# The energy of a whole electron from level differences

Two spinless electrons occupy a triangle of sites in a mean-field lattice model. The hopping is −1 along each side and sets the unit of energy. The apex has site energy 0.4, the two base sites have 0, and a charge $n$ on any site costs a repulsion energy $n^2$.

One electron stays in the lowest orbital. The other is shared between two higher orbitals, one even and one odd under the mirror that exchanges the base sites. The even orbital holds the charge $x$, the odd one $1-x$. At each $x$ the orbitals are relaxed within this symmetry.

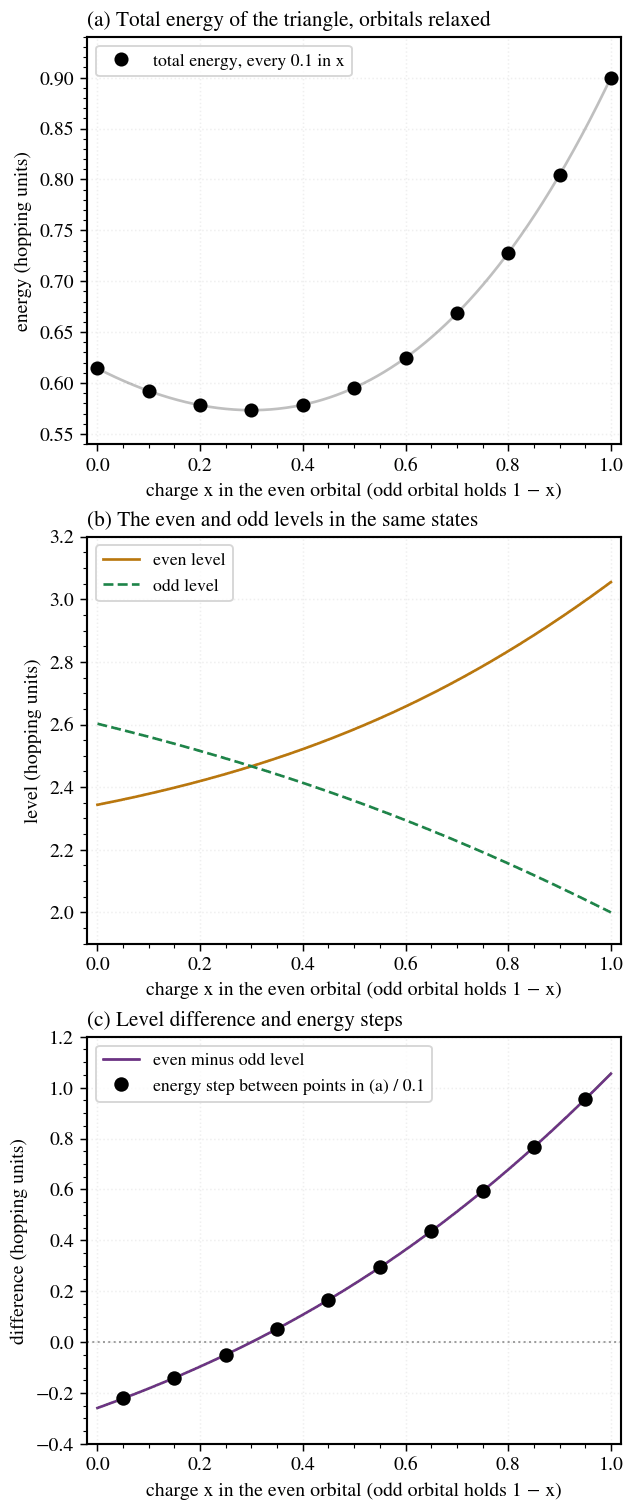

## Exercise

Let $\Delta E = E(1) - E(0)$ be the energy needed to move the whole second electron from the odd to the even orbital.

1. Estimate $\Delta E$ from the purple line in (c), read at a single value of $x$. Justify your choice of $x$.
2. Find $\Delta E$ from (a). Which feature of the purple line accounts for the sign of the error in part 1? Improve the estimate with two more readings of that line.
3. Use the odd level in (b) to find the apex charge at $x = 0$, $0.5$ and $1$. What do these charges say about the feature you named in part 2?

## Solution

**1. One reading.** Moving a small charge $dx$ takes it out of the odd level and puts it into the even one. The orbitals also readjust, but they are already stationary at fixed occupations, so their response does not contribute to first order. Hence

$$\frac{dE}{dx} = \varepsilon_\text{even} - \varepsilon_\text{odd}, \qquad \Delta E = \int_0^1 (\varepsilon_\text{even} - \varepsilon_\text{odd})\,dx .$$

The black points in (c), obtained from total energies alone, fall on the purple line as this requires.

If the line were straight, its average would equal its value at the midpoint. The best single reading is therefore at $x = 0.5$, which is Slater's transition-state rule. It gives $\Delta E \approx 0.23$.

**2. Comparison with total energies.** The first and last points in (a) differ by about 0.29, so the midpoint estimate is low by about 0.06. The purple line bends upward: its right half rises above the midpoint value by more than its left half falls below it. The average therefore exceeds the midpoint value.

Adding the two ends of the line allows Simpson's rule:

$$\Delta E \approx \frac{-0.26 + 4(0.23) + 1.06}{6} \approx 0.29 .$$

Three level differences now reproduce the total-energy result to reading accuracy.

**3. The odd level as a charge meter.** The odd orbital has no weight on the apex and opposite signs on the base sites. Its level is the base potential plus 1 from the hopping. The repulsion $n^2$ gives the potential $2n$, so with $n_b$ the charge on each base site and $n_a$ that on the apex,

$$\varepsilon_\text{odd} = 1 + 2n_b, \qquad n_a = 2 - 2n_b = 3 - \varepsilon_\text{odd}.$$

The apex charge is thus the distance of the dashed curve below 3. Reading it at the three places gives $n_a \approx 0.40$, $0.64$ and $1.00$. The first half of the transfer brings about 0.24 of an electron to the apex, the second half about 0.36.

Equal steps in $x$ are therefore unequal steps in real charge. As the apex fills, its potential rises relative to the base. The lowest orbital retreats from it, and the upper even orbital, which must stay orthogonal, concentrates there. This bends the purple line upward in two ways: later steps carry more charge to the apex, and the even level responds more strongly to the apex potential.

The two halves of the purple line show how much this matters. The level difference grows by about 0.49 in the first half of the transfer and by about 0.83 in the second; on a straight line the two would be equal. One sixth of the excess, about 0.06, is what Simpson's rule adds to the midpoint estimate, and it is the amount that was missing in part 1.